# Does the rinse between resist lines freeze when the rinse above them does?

I would like to dry a grating of hydrogen silsesquioxane (HSQ) lines with 30 nm spaces by freezing a cyclohexane rinse and subliming it, so that no liquid–vapour meniscus forms between the lines. The plan needs solid in the spaces before I start pumping. Suppose the puddle on top of the grating has frozen. Can I conclude that the spaces have frozen too?

I am looking for the smallest model that gives the shift of the freezing point in closed form. Through which phase is the contact angle measured, what sign goes with it, and does the result depend on the shape assumed for the freezing front?

---

## Answer

You cannot conclude that if the walls prefer the liquid to the solid. Under the premises below, the solid enters a space of width $S$ at the temperature $T_m-\Delta T$, with

$$
\Delta T=-\frac{2\gamma_{sl}T_m\cos\theta_s}{\rho_s L S}. \tag{1}
$$

Here $T_m$ is the bulk melting temperature, $\gamma_{sl}$ the solid–liquid interfacial energy, $\rho_s$ the density of the solid and $L$ the latent heat of melting per unit mass. The contact angle $\theta_s$ is measured **through the frozen phase**, so the freezing point is depressed for $\theta_s>\pi/2$. With the angle through the liquid, $\theta_l=\pi-\theta_s$, the factor $-\cos\theta_s$ becomes $+\cos\theta_l$.

One coordinate, the depth of the front, gives (1). A second coordinate, its bulge, gives the contact angle and the state of the space before the solid enters. I solve this two-coordinate model first and then prove that no other front profile has a lower free energy.

### Premises and conventions

**Geometry.** The lines are rigid, with smooth vertical walls of height $H>S/2$. The coordinate $x$ runs across the space from $-S/2$ to $S/2$, and depth is measured downward from the tops of the lines. Nothing varies along the lines, and energies are given per unit length in that direction.

**Where the solid comes from.** The rinse is a pure substance. The layer above the grating is solid and covers the top faces of the lines. Solid gets into a space by growth from this layer, with no nucleation inside the space. The front is followed until it touches the floor.

**Interfaces.** The solid–liquid, wall–solid and wall–liquid interfaces are sharp, with constant, isotropic energies $\gamma_{sl}$, $\gamma_{ws}$ and $\gamma_{wl}$. The model contains no gravity, no energy of the contact line and no interaction between interfaces. I take $|\gamma_{ws}-\gamma_{wl}|\le\gamma_{sl}$ and define $\theta_s$ by Young's relation,

$$
\gamma_{wl}=\gamma_{ws}+\gamma_{sl}\cos\theta_s .
$$

It is convenient to write

$$
c=-\cos\theta_s=\frac{\gamma_{ws}-\gamma_{wl}}{\gamma_{sl}}, \tag{2}
$$

so that $c>0$ means that replacing liquid by solid at a wall costs energy.

**Bulk phases.** The temperature $T$ is uniform, and $\tau=T_m-T$ is the undercooling. The liquid exchanges matter with a reservoir of liquid at a fixed pressure $p_0$, which takes up the change of volume on freezing; $T_m$ is the melting temperature at $p_0$. The solid is incompressible and its stress is a hydrostatic pressure $p_s$. The entropy of melting per unit mass is the constant $L/T_m$.

The last premise makes the difference of the chemical potentials per unit mass, at pressure $p_0$, linear in the undercooling:

$$
\mu_l(T,p_0)-\mu_s(T,p_0)=\frac{L\tau}{T_m}.
$$

Raising the pressure of the solid to $p_s$ adds $(p_s-p_0)/\rho_s$ to its chemical potential. Solid that exchanges molecules with the liquid in equilibrium therefore has the excess pressure

$$
f=p_s-p_0=\frac{\rho_s L\,\tau}{T_m}. \tag{3}
$$

At fixed temperature and chemical potential the free energy to minimise is the grand potential $\Omega$, whose density in a bulk phase is minus the pressure. Replacing a unit volume of liquid by solid thus lowers $\Omega$ by $f$. The density in (3) is that of the solid because the liquid is the phase held at $p_0$.

### One coordinate: a flat front

Let a flat front lie at depth $z\ge0$. The solid has filled an area $Sz$ of the cross-section, it has replaced the liquid on two walls over a length $z$ each, and it ends in an interface of width $S$. Up to a constant,

$$
\Omega=-fSz+2(\gamma_{ws}-\gamma_{wl})\,z+\gamma_{sl}S
=(2\gamma_{sl}c-fS)\,z+\gamma_{sl}S. \tag{4}
$$

Both the bulk gain and the wall cost are proportional to $z$, so the sign of one coefficient decides whether the front advances. That coefficient vanishes at

$$
f^{*}=\frac{2\gamma_{sl}c}{S},
$$

and inserting $f^{*}$ in (3) gives $\tau=\Delta T$ with $\Delta T$ as in (1). The factor 2 counts the walls. The area of the front does not change as it moves, so $\gamma_{sl}$ enters the threshold through the combination $\gamma_{sl}c=\gamma_{ws}-\gamma_{wl}$.

A flat front meets the walls at a right angle whatever the interfacial energies are. To make $\theta_s$ appear as a geometrical angle, the front has to be allowed to bend.

### Two coordinates: depth and bulge

Let the front be a circular arc that meets both walls at depth $z$. Let $\varphi$ be half the angle that the arc subtends at its centre, with $|\varphi|\le\pi/2$, counted positive when the solid bulges down into the liquid. The angle between the wall and the front, measured through the solid, is then

$$
\theta=\frac{\pi}{2}+\varphi .
$$

The flat front is $\varphi=0$, and a half-cylinder of solid tangent to both walls is $\varphi=\pi/2$. At this stage $\theta$ is a free variable, whereas $\theta_s$ is the constant defined by (2).

The chord of the arc is $S$. Its signed radius $R$, its length $\ell$, the signed area $A$ between arc and chord, and the depth $d$ of its tip below the chord are

$$
R=\frac{S}{2\sin\varphi},\qquad
\ell=\frac{S\varphi}{\sin\varphi},
$$

$$
A=\frac{S^2}{4}\,\frac{\varphi-\sin\varphi\cos\varphi}{\sin^2\varphi},\qquad
d=\frac S2\tan\frac{\varphi}{2}. \tag{5}
$$

The solid now fills the area $Sz+A$, so

$$
\Omega=-f\,(Sz+A)+2\gamma_{sl}c\,z+\gamma_{sl}\ell .
$$

Introduce the scaled depth $\zeta=z/S$, the scaled energy $g=\Omega/(\gamma_{sl}S)$ and the scaled undercooling

$$
u=\frac{fS}{2\gamma_{sl}}=\frac{\tau}{\Delta T_0},\qquad
\Delta T_0=\frac{2\gamma_{sl}T_m}{\rho_sLS}. \tag{6}
$$

The whole model is then one function of two variables:

$$
g(\zeta,\varphi)=2(c-u)\,\zeta+\frac{\varphi}{\sin\varphi}
-\frac u2\,\frac{\varphi-\sin\varphi\cos\varphi}{\sin^2\varphi}. \tag{7}
$$

It is a function of $\zeta$ plus a function of $\varphi$, so the two coordinates can be treated separately.

**The bulge.** The two derivatives needed are

$$
\frac{d}{d\varphi}\frac{\varphi}{\sin\varphi}=\frac{\sin\varphi-\varphi\cos\varphi}{\sin^2\varphi},
$$

$$
\frac{d}{d\varphi}\frac{\varphi-\sin\varphi\cos\varphi}{\sin^2\varphi}
=\frac{2(\sin\varphi-\varphi\cos\varphi)}{\sin^3\varphi}.
$$

They share a factor, which leaves

$$
\frac{\partial g}{\partial\varphi}
=\frac{\sin\varphi-\varphi\cos\varphi}{\sin^3\varphi}\,(\sin\varphi-u). \tag{8}
$$

The numerator of the fraction equals $\int_0^\varphi t\sin t\,dt$, which has the sign of $\varphi$, as does the denominator. The fraction is therefore positive throughout the allowed range, with the limit $1/3$ at $\varphi=0$. For $|u|\le1$ the energy falls while $\sin\varphi<u$ and rises once $\sin\varphi>u$, so its single minimum is at

$$
\sin\varphi=u . \tag{9}
$$

Substituting this in (7) gives

$$
g=2(c-u)\,\zeta+g_0(u),\qquad
g_0(u)=\frac12\left(\frac{\arcsin u}{u}+\sqrt{1-u^2}\right). \tag{10}
$$

**The depth.** The remaining slope is $\partial g/\partial\zeta=2(c-u)$. For walls with $c>0$, cooling from $T_m$ passes through three cases.

1. For $0\le u<c$ the slope is positive, and the minimum lies at $\zeta=0$. The front is pinned at the upper edges of the two lines. It bulges further as the temperature falls, but its angle $\theta=\pi/2+\arcsin u$ stays below $\theta_s$. The space underneath is liquid.
2. At $u=c$ the slope vanishes, and the arc can sit at any depth at the same energy. Equation (9) gives $\cos\theta=-\sin\varphi=-c=\cos\theta_s$, so the front meets the walls at Young's angle.
3. For $u>c$ the slope is negative. The energy falls steadily with depth, and the front runs down until it touches the floor.

The threshold $u=c$ is $\tau=c\,\Delta T_0$, which is (1) again. The two descriptions of entry therefore coincide: the bulk gain pays for the walls at the same temperature at which the pinned front has bent to the angle $\theta_s$.

For walls with $c<0$ the slope is already negative at $\tau=0$. The solid enters such a space as soon as the overlying rinse has frozen, and a front inside it is in equilibrium at a temperature above $T_m$, as the negative $\Delta T$ in (1) states.

**The liquid that remains.** While the front is pinned, the liquid fraction of the space is

$$
\chi=1-\frac{A}{SH}\ \ge\ 1-\frac{\pi S}{8H}. \tag{11}
$$

The bound follows because $A$ increases with $\varphi$ and equals $\pi S^2/8$ for the half-cylinder. The tip lies at $d\le S/2<H$, so the pinned front stays clear of the floor.

### Comparison with the general statement

**Any profile across the space.** Drop the assumption of an arc. Put $\xi=x/S$ and let the front lie at depth $S\eta(\xi)$, where $\eta$ is any continuous, piecewise smooth, single-valued function, symmetric or not. Its values at the two walls are $\eta_\pm\ge0$. The same three contributions to the energy give

$$
g[\eta]=\int_{-1/2}^{1/2}\left(\sqrt{1+\eta'^2}-2u\,\eta\right)d\xi+c\,(\eta_++\eta_-). \tag{12}
$$

For any slope $\eta'$ and any number $q$ with $|q|\le1$,

$$
1+\eta'^2=\left(q\eta'+\sqrt{1-q^2}\right)^2+\left(\eta'\sqrt{1-q^2}-q\right)^2 ,
$$

and dropping the second square gives

$$
\sqrt{1+\eta'^2}\ \ge\ q\eta'+\sqrt{1-q^2}.
$$

Choose $q=-2u\xi$, which is allowed across the whole space when $|u|\le1$. Integration by parts gives

$$
\int_{-1/2}^{1/2} q\eta'\,d\xi=-u\,(\eta_++\eta_-)+2u\int_{-1/2}^{1/2}\eta\,d\xi ,
$$

and the last term cancels the bulk term of (12). The other integral does not involve the profile:

$$
\int_{-1/2}^{1/2}\sqrt{1-4u^2\xi^2}\;d\xi=g_0(u).
$$

Every profile therefore obeys

$$
g[\eta]\ \ge\ (c-u)(\eta_++\eta_-)+g_0(u). \tag{13}
$$

Equality requires the dropped square to vanish, that is $\eta'=-2u\xi/\sqrt{1-4u^2\xi^2}$. This is the slope of a circular arc of radius $S/(2u)$, the arc of (9), and for it the right side of (13) is the energy (10).

For $0\le u<c$, inequality (13) shows that the pinned arc has the lowest energy of all these profiles. For $u>c$, equation (12) shows that shifting any profile downward by $\delta\zeta$ lowers $g$ by $2(u-c)\,\delta\zeta$. Within the stated premises the two-coordinate model is thus exact: it has the same threshold, the same equilibrium shape and the same minimum energy as the problem with a free profile.

The shift argument also explains why the flat front gave the right threshold. A rigid displacement changes neither the length nor the bulge of a front, so any trial shape gives (1), while the energy and the angle depend on the shape. For example, a V-shaped front with its tip a distance $bS$ below the mouth has $g=\sqrt{1+4b^2}-ub$. Its minimum is $\sqrt{1-u^2/4}$, reached when it meets the walls at $\theta=\pi/2+\arcsin(u/2)$, which at the threshold falls short of $\theta_s$ for $c>0$.

**The Gibbs–Thomson relation.** For an isotropic interface of total curvature $\kappa$, Laplace's law reads $f=\gamma_{sl}\kappa$. Together with (3) it gives the Gibbs–Thomson relation

$$
\tau=\frac{\gamma_{sl}T_m}{\rho_sL}\,\kappa . \tag{14}
$$

The model reproduces it, since (5), (6) and (9) give $R=S/(2u)=\gamma_{sl}/f$, and a cylindrical front has $\kappa=1/R$. The temperature fixes the radius of a front in equilibrium. The walls fix the curvature $2c/S$ at which the front can slide along them, and (1) is the undercooling at which the two curvatures agree.

**Any straight channel.** Take a channel of constant cross-section, with area $A_c$ and wall perimeter $P$, and a front that spans the whole section and advances without changing shape. A displacement $\delta z$ changes the total grand potential by $(\gamma_{sl}cP-fA_c)\,\delta z$, which vanishes at

$$
\Delta T=-\frac{\gamma_{sl}T_m\cos\theta_s}{\rho_sL}\,\frac{P}{A_c}. \tag{15}
$$

The space between two lines has $P/A_c=2/S$, which returns (1). A round hole of diameter $D$ has $P/A_c=4/D$, so its shift is twice that of a space with $S=D$.

### Numbers

Take your width, $S$ = 30 nm. The other parameters are assumed round values for a model rinse between model lines, so the results belong to this model and are not data for cyclohexane on HSQ.

| Assumed parameter | Value |
|---|---|
| Melting temperature $T_m$ | 280 K |
| Density of the solid $\rho_s$ | 850 kg/m³ |
| Latent heat $L$ | 30 kJ/kg |
| Interfacial energy $\gamma_{sl}$ | 5 mJ/m² |
| Angle through the solid $\theta_s$ | 150° |
| Line height $H$ | 90 nm |

These give $c$ = 0.866 and $\Delta T_0$ = 3.66 K. The depression is

**$\Delta T$ = 3.17 K,**

so the solid enters at 276.8 K, with an excess pressure $f^{*}$ = 0.289 MPa. On the way there the pinned front follows (5), (9) and (11); the last row is the threshold.

| $\tau$ (K) | $u$ | $R$ (nm) | $\theta$ (degrees) | Tip depth $d$ (nm) | Liquid fraction $\chi$ |
|---|---|---|---|---|---|
| 1.00 | 0.273 | 54.9 | 105.9 | 2.09 | 0.984 |
| 2.00 | 0.546 | 27.5 | 123.1 | 4.46 | 0.966 |
| 3.00 | 0.820 | 18.3 | 145.0 | 7.82 | 0.939 |
| 3.17 | 0.866 | 17.3 | 150.0 | 8.66 | 0.932 |

Just before the front is released, 93.2% of the space is still liquid beneath a frozen layer.

At the threshold the scaled energy $g$ is 1 for the flat front, 0.901 for the best V-shaped front and 0.855 for the arc, in agreement with the bound (13). The V meets the walls at 115.7°, and the arc meets them at the assumed Young angle of 150°.

The next table gives $\Delta T$ from (1), in kelvin, for three widths and four assumed angles, with the other parameters unchanged. A negative entry means that a front in the space is in equilibrium above $T_m$.

| $\theta_s$ | $S$ = 15 nm | $S$ = 30 nm | $S$ = 60 nm |
|---|---|---|---|
| 60° | −3.66 | −1.83 | −0.915 |
| 120° | 3.66 | 1.83 | 0.915 |
| 150° | 6.34 | 3.17 | 1.58 |
| 180° | 7.32 | 3.66 | 1.83 |

Since $c\le1$, the last row, which is $\Delta T_0$, is the largest depression that any wall can produce in this model.

### What follows for a grating

For $c>0$ and a given undercooling, equation (1) defines a dividing width

$$
S_c=\frac{2\gamma_{sl}T_m\,c}{\rho_sL\,\tau}. \tag{16}
$$

The solid enters spaces wider than $S_c$, and narrower ones keep their liquid. For the model rinse at $\tau$ = 2 K the dividing width is 47.5 nm, so the 30 nm spaces stay liquid while a 60 nm space admits the solid.

The undercooling needed for entry falls as $1/S$ and is larger the more the walls prefer the liquid, as the curves of (1) show for three angles $\theta_s$ with the other parameters of the model rinse unchanged. Below its curve a space stays liquid under the frozen layer, and above it the front runs to the floor. The horizontal line at $\tau$ = 2 K crosses the curve for 150° at the dividing width $S_c$ = 47.5 nm.

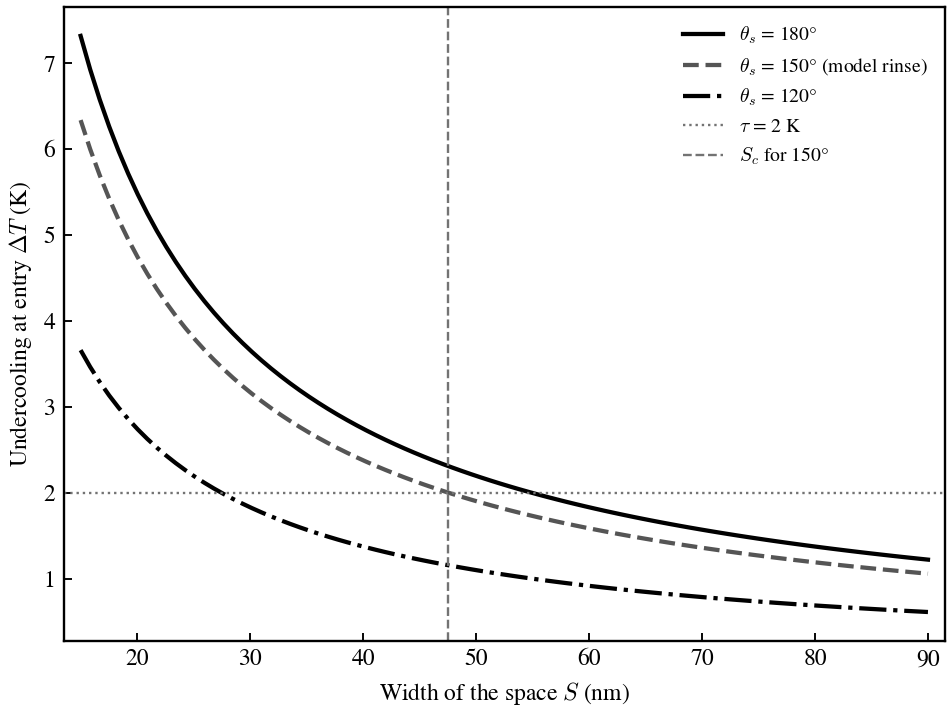

Now let one line stand off centre, with spaces $S_1<S_2$ on its two sides. The wider space admits the solid first, and the narrower one follows after a further cooling of

$$
\Delta T(S_1)-\Delta T(S_2)=\frac{2\gamma_{sl}T_m\,c}{\rho_sL}\,\frac{S_2-S_1}{S_1S_2}. \tag{17}
$$

For an assumed displacement of 2 nm the spaces are 28 nm and 32 nm wide. Their thresholds are 3.40 K and 2.97 K, which leaves a window of 0.425 K.

Inside this window the line has solid at pressure $p_0+f$ on one side and liquid at $p_0$ on the other. Over the height where that holds, it carries a net pressure $f$ directed toward the narrower space. The flat-front energy (4) gives the same load, because the outward force on a wall per unit length is $-\partial\Omega/\partial S=fz-\gamma_{sl}$: a pressure $f$ acting over the frozen depth, less the pull of the front. Across the window of the example, $f$ rises from 0.271 MPa to 0.309 MPa. In this model a line can therefore be loaded sideways during freezing, with no liquid–vapour meniscus present.

With $c>0$, the narrowest space is the last that the solid enters. The front runs down to touch the floor in every space of the grating once

$$
T<T_m-\frac{2\gamma_{sl}T_m\,|\cos\theta_s|}{\rho_sL\,S_{\min}},
$$

and between that temperature and $T_m$ the narrowest space holds liquid under the frozen rinse.